A sensor housing needs a paramagnetic filler whose susceptibility stays within 5 % of its low-temperature value from a few kelvin up to 200 K. Within that condition, the response should be as large as possible. The candidates are ions built like Eu³⁺: a nonmagnetic ground level with $J=0$, and above it levels $J=1,2,\dots$ at energies $\tfrac{\lambda}{2}J(J+1)$, where $J$ is the total angular momentum and $\lambda$ the spin–orbit constant. The curves show the molar susceptibility $\chi$ calculated for free ions in a weak field, with three values of $\lambda$.

**Match A, B and C to the three values of $\lambda$. Then find the $\lambda$ that suits the filler best.**

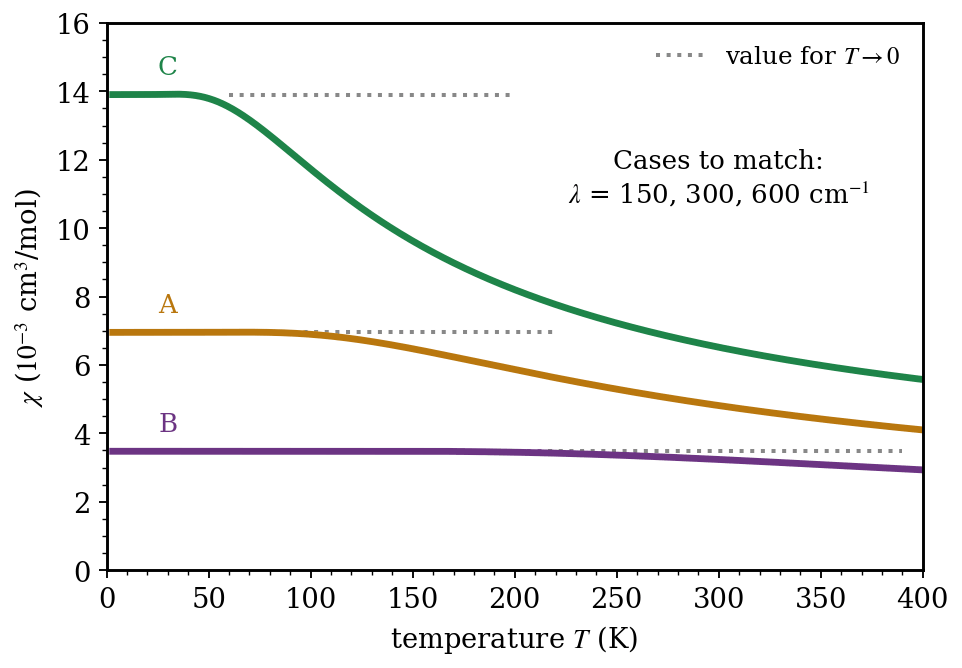

**The match**

Start at the left edge. With all ions in $J=0$ there is no permanent moment to align, but the field mixes some of the $J=1$ level into the ground state and so induces a moment. The mixing is easier when $J=1$ lies close, and the plateau height is proportional to $1/\lambda$. The highest plateau therefore belongs to the smallest constant: C is 150 cm⁻¹, A is 300 cm⁻¹ and B is 600 cm⁻¹.

The bends give a second, independent clue. A curve leaves its dotted line when heat begins to fill $J=1$, which lies at energy $\lambda$, so the closest level should bend its curve first. The order is the same.

The two clues combine into a stricter test. Temperature enters only through $kT/\lambda$, with $k$ the Boltzmann constant, so doubling $\lambda$ must stretch a curve twofold along $T$ and halve its height. Read C at 100 K, A at 200 K and B at 400 K: each reading should be half the one before. The three curves are one curve, rescaled.

**Why the curves bend down**

Ions in $J=1$ do have a permanent moment, so filling that level might have raised $\chi$. But each such ion has left a ground level that the field polarizes strongly. Around the 5 % point, an ion in $J=1$ responds on average only a little over half as strongly as one in $J=0$. Heating exchanges good responders for weaker ones.

**The choice**

Because the curves are copies of each other, one reading settles the design for every $\lambda$. Use C, where the scale is most generous. Its plateau is at 13.9, so a 5 % loss brings it to 13.2. Find the temperature at which the green curve passes that height and call it $T_5$. The limit moves in proportion to $\lambda$, so the filler needs

$$
\lambda \ge 150\ \mathrm{cm^{-1}}\times\frac{200\ \mathrm{K}}{T_5}.
$$

Your reading should put this bound near 430 cm⁻¹, between A and B. Rounding up to 450 cm⁻¹ leaves some margin, and the plateau is then

$$
13.9\times\frac{150}{450}\approx 4.6
$$

in the units of the vertical axis. Ion B would also meet the condition, but with about a quarter less response. Going further in that direction gains only range: plateau height times usable temperature is the same for every $\lambda$, so a filler of this kind that stays flat twice as far responds half as strongly.

**Can europium do it?**

A real ion comes with its own level spacing. In Eu³⁺ the intervals do not follow a single $\lambda$ exactly. The value 300 cm⁻¹ is a compromise for the whole set of levels, while the first interval, which controls the plateau and the start of the bend, is roughly 370 cm⁻¹. That is below the bound.

The figure shows by how much it misses. An ion with $\lambda=370$ cm⁻¹ at 200 K has the same fractional loss as A at

$$
200\ \mathrm{K}\times\frac{300}{370}\approx 162\ \mathrm{K}.
$$

There, the gap between the orange curve and its dotted line is nearly twice the 5 % allowance. So either relax the tolerance to about 10 %, or keep europium and lower the top temperature to about 170 K. In a solid, the crystal field splits the $J=1$ level and shifts these limits, so measure the chosen compound before fixing the specification.